# One bare and one screened vertex in the phonon self-energy of a metal

In the phonon self-energy of a metal, an ionic wave polarises the electrons and the polarised electrons act back on the ions. Each of these two steps has its own electron-phonon vertex. The problems below show that one vertex is bare and the other screened, and that this pair turns the ionic plasma frequency into an acoustic mode. The last problem evaluates the result for a jellium model of aluminium.

**Model and conventions.** Ions of mass $M$, charge $+Ze$ and density $n_i$ form a smooth fluid in a volume $V$, with $N=n_iV$. The $ZN$ electrons have charge $-e$ and the free-electron mass $m$. Ions and electrons interact only through the Coulomb force, and all equations are linear in the ionic displacement. SI units are used. The Fourier convention is $f(\mathbf r)=\sum_{\mathbf q}f_q e^{i\mathbf q\cdot\mathbf r}$, with $q=|\mathbf q|>0$, and time factors are $e^{-i\omega t}$. The Coulomb interaction is

$$v(q)=\frac{e^2}{\varepsilon_0q^2}.$$

A potential energy $U_q$ acting on independent electrons changes their density by $\delta n_q=\chi_0U_q$. The electrons are at zero temperature and respond statically, under the premise $\omega\ll qv_F$, where $v_F$ is the Fermi velocity. Problem 7 alone lifts the static premise.

## Problem 1. The bare mode and the bare vertex

Hold the electron density uniform. Find the frequency of a longitudinal ionic wave and the strength with which it couples to an added density of electrons.

**Solution.** A displacement field $\mathbf u$ produces the charge density $-Zen_i\nabla\cdot\mathbf u$. Gauss's law for a longitudinal wave then gives the field $\mathbf E=-Zen_i\mathbf u/\varepsilon_0$. Newton's law $M\ddot{\mathbf u}=Ze\mathbf E$ becomes $\ddot{\mathbf u}=-\Omega_p^2\mathbf u$ with

$$\Omega_p^2=\frac{n_iZ^2e^2}{\varepsilon_0M}.$$

This frequency does not depend on $q$. It already contains the whole Coulomb repulsion between the ions.

For the quantised wave write

$$\mathbf u(\mathbf r)=\sum_{\mathbf q}\frac{i\mathbf q}{q}\,\ell A_q e^{i\mathbf q\cdot\mathbf r},\qquad \ell=\sqrt{\frac{\hbar}{2NM\Omega_p}},\qquad A_q=a_q+a^\dagger_{-q}.$$

The factor $i$ makes $\mathbf u$ Hermitian. The ionic charge density, divided by $e$, has the component $Zn_iq\ell A_q$. An electron therefore has the potential energy $U_{b,q}=-vZn_iq\ell A_q$. Define the bare vertex $g_b$ by

$$U_{b,q}=\frac{g_b}{\sqrt V}A_q .$$

Squaring and using $vq^2=e^2/\varepsilon_0$ gives

$$g_b^2=V v^2Z^2n_i^2q^2\ell^2=\frac{v\hbar\Omega_p}{2}.$$

The vertex and the bare frequency thus come from the same Coulomb interaction, and at a given $q$ the one fixes the magnitude of the other.

## Problem 2. From electron density to phonon frequency

Let the electrons move. Show how their density changes the frequency, and identify the vertex at which they act on the ions.

**Solution.** With $\hat\rho_q=\sum_je^{-i\mathbf q\cdot\mathbf r_j}$, the phonon and coupling terms of the Hamiltonian are

$$H=\sum_{\mathbf q}\hbar\Omega_p\left(a_q^\dagger a_q+\tfrac12\right)+\frac1{\sqrt V}\sum_{\mathbf q}g_bA_q\hat\rho_{-q}.$$

Let $B_q=a_q-a^\dagger_{-q}$. The Heisenberg equations are

$$i\hbar\dot A_q=\hbar\Omega_pB_q,\qquad i\hbar\dot B_q=\hbar\Omega_pA_q+\frac{2g_b}{\sqrt V}\hat\rho_q .$$

Eliminating $B_q$ gives

$$\ddot A_q=-\Omega_p^2A_q-\frac{2\Omega_p}{\hbar}\frac{g_b}{\sqrt V}\hat\rho_q .$$

The force term contains $g_b$. The ions feel the Coulomb force of the actual electron density, and no second screening factor multiplies this force.

Now take mean values. Let $\chi$ be the response of the interacting electrons to the bare potential, so that $\langle\hat\rho_q\rangle=V\chi U_{b,q}=\sqrt V\chi g_bA_q$. The equation of motion then yields

$$\omega^2=\Omega_p^2+\frac{2\Omega_p}{\hbar}\Pi,\qquad \Pi=g_b^2\chi .$$

This fixes the normalisation of the self-energy $\Pi$, which is an energy. What remains is to find $\chi$.

## Problem 3. One bubble

Calculate the static response $\chi_0$ of independent electrons with Fermi wave number $k_F$.

**Solution.** Perturbation theory, with a factor 2 for spin, gives the polarisation bubble

$$\chi_0=\frac2V\sum_{\mathbf k}\frac{f_k-f_{k+q}}{E_k-E_{k+q}},\qquad E_k=\frac{\hbar^2k^2}{2m}.$$

Substituting $\mathbf k\to-\mathbf k-\mathbf q$ in the second term shows that it equals the first, each taken as a principal value. The angular integral then leaves

$$\chi_0=-\frac{m}{\pi^2\hbar^2q}\int_0^{k_F}k\ln\left|\frac{2k+q}{2k-q}\right|dk .$$

Set $k=k_Ft$ and $x=q/(2k_F)$. An antiderivative of $t\ln|(t+x)/(t-x)|$ is

$$xt+\frac{t^2-x^2}{2}\ln\left|\frac{t+x}{t-x}\right| .$$

It vanishes at $t=0$, so

$$\chi_0=-\frac{mk_F}{\pi^2\hbar^2}F(x),\qquad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right| .$$

The integrand is positive, so $F>0$ and $\chi_0<0$: electrons leave regions of raised potential energy. For $x\to0$, $F\to1$.

The dimensionless strength of the bubble is

$$-v\chi_0=\frac{k_{TF}^2}{q^2}F(x),\qquad k_{TF}^2=\frac{4k_F}{\pi a_0},$$

where $a_0$ is the Bohr radius and $k_{TF}$ the Thomas-Fermi wave number.

## Problem 4. A chain of bubbles

Include the Coulomb interaction between the electrons in the random-phase approximation (RPA). Show which vertices stand at the two ends of $\Pi$, and what goes wrong if both are screened.

**Solution.** In the RPA, each electron responds as an independent particle to the bare potential plus the mean Coulomb potential of the induced density:

$$U_s=U_b+v\,\delta n,\qquad \delta n=\chi_0U_s .$$

Solving these two linear equations gives

$$U_s=\frac{U_b}{\epsilon},\qquad \epsilon=1-v\chi_0,\qquad \chi=\frac{\chi_0}{\epsilon}.$$

The potential that polarises the electrons is screened, so its vertex is $g_s=g_b/\epsilon$. The vertex at which the density acts back on the ions is $g_b$, by Problem 2. Hence

$$\boxed{\;\Pi=g_b\,\chi_0\,g_s=\frac{g_b^2\chi_0}{\epsilon}\;}$$

The same result can be read as a chain of bubbles joined by Coulomb lines:

$$\Pi=g_b^2\left(\chi_0+\chi_0v\chi_0+\chi_0v\chi_0v\chi_0+\dots\right).$$

Each chain occurs once. The series converges for $|v\chi_0|<1$, which here means $\epsilon<2$. For larger $\epsilon$ the closed form still follows from the two linear equations, which need no expansion.

Now screen both vertices. Since $1/(1-y)^2=1+2y+3y^2+\dots$ for $|y|<1$,

$$g_s^2\chi_0=g_b^2\chi_0\left[1+2v\chi_0+3(v\chi_0)^2+\dots\right].$$

A chain with $p$ Coulomb lines is counted $p+1$ times, because any of its $p+1$ bubbles can be singled out as the one between the two screened vertices. Screening one end already supplies all chains.

The counting error can also be written without a series:

$$g_b\chi_0g_s=g_s^2\chi_0-v(\chi_0g_s)^2 .$$

The product with two screened vertices thus exceeds $\Pi$ by $v(\chi_0g_s)^2$, the Coulomb interaction of the induced density with itself.

## Problem 5. Three pairs of vertices, three spectra

Insert the correct pair into the frequency formula. Then do the same with two screened and with two bare vertices, using the same static $\epsilon$ each time.

**Solution.** From Problem 1, $2\Omega_pg_b^2/\hbar=\Omega_p^2v$, and from Problem 4, $v\chi_0=1-\epsilon$.

**One bare, one screened.**

$$\omega^2=\Omega_p^2\left[1+\frac{1-\epsilon}{\epsilon}\right]=\frac{\Omega_p^2}{\epsilon}.$$

Since $\epsilon>1$, the mode is stable and lies below $\Omega_p$. For $q\to0$, $\epsilon\to k_{TF}^2/q^2$, and the mode is acoustic:

$$\omega=cq,\qquad c=\frac{\Omega_p}{k_{TF}}=v_F\sqrt{\frac{Zm}{3M}} .$$

The last step uses $k_F^3=3\pi^2Zn_i$ and $v_F=\hbar k_F/m$.

**Two screened.**

$$\omega^2=\Omega_p^2\left[1+\frac{1-\epsilon}{\epsilon^2}\right]=\Omega_p^2\left[\frac34+\left(\frac1\epsilon-\frac12\right)^2\right].$$

The square cannot be negative, so $\omega^2$ never falls below $3\Omega_p^2/4$. For $q\to0$ the formula returns to $\Omega_p^2$. There is no acoustic mode.

**Two bare.**

$$\omega^2=\Omega_p^2\left[1+(1-\epsilon)\right]=\Omega_p^2(2-\epsilon).$$

This is negative when $\epsilon>2$. Because $\epsilon$ grows without bound for $q\to0$, the formula predicts an instability at long wavelengths. The electrons respond to an unscreened potential and overcompensate the ionic charge.

Only the curve for two bare vertices crosses zero, at $\epsilon=2$, when $\omega^2/\Omega_p^2$ is plotted against the static $\epsilon$ for the three pairs; no other parameter enters. With one bare and one screened vertex the squared frequency falls steadily but stays positive. With two screened vertices it passes through its minimum of 3/4 at $\epsilon=2$ and then rises again.

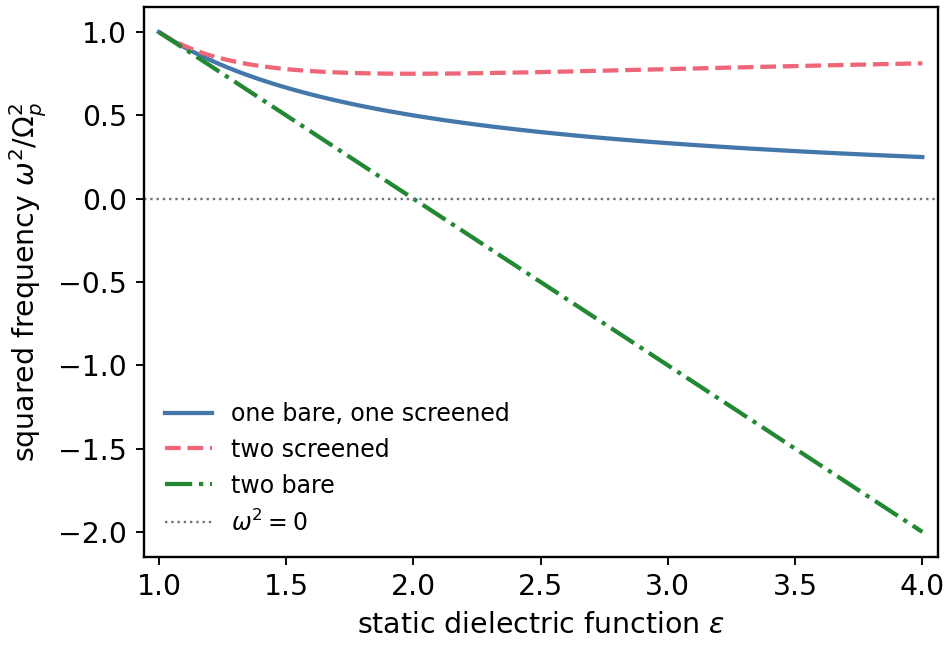

## Problem 6. A check that uses no vertices

Derive the frequency from the energy of a frozen wave.

**Solution.** Let the ionic charge density be $eQ\cos(\mathbf q\cdot\mathbf r)$ and let the electron density change by $n\cos(\mathbf q\cdot\mathbf r)$. The mean energy per volume is

$$w=\frac v4(Q-n)^2+\frac{n^2}{4|\chi_0|} .$$

The first term is the Coulomb energy of the net charge. The second is the cost of deforming independent electrons. It has this form because adding the energy $Un/2$ of an external potential $U\cos(\mathbf q\cdot\mathbf r)$ and minimising gives $n=-|\chi_0|U=\chi_0U$, as the definition of $\chi_0$ demands.

For the frozen wave, $\partial w/\partial n=0$ gives

$$n=Q\,\frac{v|\chi_0|}{1+v|\chi_0|}=Q\left(1-\frac1\epsilon\right),\qquad w_{\min}=\frac{vQ^2}{4\epsilon} .$$

With $n=0$ the energy would be $vQ^2/4$, which belongs to the frequency $\Omega_p$. The relaxed electrons reduce the stiffness by the factor $1/\epsilon$. The kinetic energy of the ions is unchanged, so $\omega^2=\Omega_p^2/\epsilon$. This agrees with the pair of one bare and one screened vertex and excludes the other two.

## Problem 7. Why damping contains two screened vertices

Let $\chi_0$ depend on frequency and be complex. Show that the damping of the phonon is proportional to $|g_s|^2$, although $\Pi$ still contains one bare vertex.

**Solution.** The RPA equations keep their form, with $\epsilon=1-v\chi_0$ now complex and $g_b$ and $v$ real. Multiply numerator and denominator of $\chi_0/\epsilon$ by $\epsilon^*$:

$$\Pi=g_b^2\,\frac{\chi_0-v|\chi_0|^2}{|\epsilon|^2} .$$

The second term in the numerator is real. Therefore

$$\operatorname{Im}\Pi=\frac{g_b^2}{|\epsilon|^2}\operatorname{Im}\chi_0=|g_s|^2\operatorname{Im}\chi_0 .$$

Write the frequency as $\omega=\omega_r-i\gamma$ and evaluate $\Pi$ at $\omega_r$. The imaginary part of $\omega^2=\Omega_p^2+2\Omega_p\Pi/\hbar$ gives the decay rate of the amplitude,

$$\gamma=-\frac{\Omega_p}{\omega_r}\frac{|g_s|^2\operatorname{Im}\chi_0}{\hbar} .$$

A calculation of the linewidth may thus use two screened vertices. A calculation of the frequency shift from $\Omega_p$ may not, because the real part keeps the term $-v|\chi_0|^2$.

## Problem 8. Jellium aluminium at the Debye wave number

Evaluate the three formulas of Problem 5 at $q=q_D$, where the Debye sphere contains $N$ wave vectors, so that $q_D^3=6\pi^2n_i$. Take the ionic mass 26.98 amu, an assumed ion density of 6 × 10²² cm$^{-3}$ and an assumed number $Z=$ 3 of free electrons per ion.

**Solution.** *Step 1: lengths.* The two wave numbers are

- $q_D=(6\pi^2n_i)^{1/3}=$ 15.3 nm$^{-1}$,
- $k_F=(3\pi^2Zn_i)^{1/3}=$ 17.5 nm$^{-1}$.

Their ratio gives $x=q_D/(2k_F)=$ 0.437, and Problem 3 gives $F(x)=$ 0.934.

*Step 2: screening.* With $k_{TF}=$ 20.5 nm$^{-1}$,

$$\epsilon(q_D)=1+\frac{k_{TF}^2}{q_D^2}F(x)$$

equals 2.69. Since this exceeds 2, the bubble series of Problem 4 diverges here and the closed form is needed.

*Step 3: bare mode.* The ionic plasma frequency is $\Omega_p=$ 1.87 × 10¹⁴ s$^{-1}$, or $\hbar\Omega_p=$ 123 meV. Even this frequency is 0.0061 times $q_Dv_F$, which is less than one hundredth. The static premise $\omega\ll qv_F$ is met.

*Step 4: the three pairs.*

| Vertices in $\Pi$ | $\omega^2/\Omega_p^2$ | Value | Mode energy |
|---|---|---|---|
| one bare, one screened | $1/\epsilon$ | 0.372 | 75.1 meV |
| two screened | $1+(1-\epsilon)/\epsilon^2$ | 0.766 | 108 meV |
| two bare | $2-\epsilon$ | −0.685 | none: $\omega$ is imaginary |

Two screened vertices raise the mode energy by a factor of 1.43 over the correct pair. Two bare vertices make the wave grow as $e^{\Gamma t}$ with $\Gamma=\Omega_p\sqrt{\epsilon-2}=$ 1.55 × 10¹⁴ s$^{-1}$.

*Step 5: dependence on the assumed density.* At $q=q_D$, $x=(2/Z)^{1/3}/2$ depends on $Z$ alone. Because $k_{TF}^2\propto n_i^{1/3}$ and $q_D^2\propto n_i^{2/3}$, it follows that $\epsilon-1\propto n_i^{-1/3}$. For the assumed $Z$, the pair of bare vertices is therefore unstable at $q_D$ for every density below $n_i(\epsilon-1)^3=$ 2.87 × 10²³ cm$^{-3}$, where $n_i$ and $\epsilon$ are the values used above.

*Step 6: comparison with the metal.* In the Debye model, $k_B\theta_D$ is the phonon energy at $q_D$. The compiled Debye temperature of aluminium, 428 K (listed by Wikipedia, temperature not stated), corresponds to 36.9 meV. The correct pair gives 2.04 times this energy and two screened vertices give 2.92 times. The mode energies in the table are therefore results of the jellium model, while the choice of vertices follows from the equations of motion and from the energy minimum.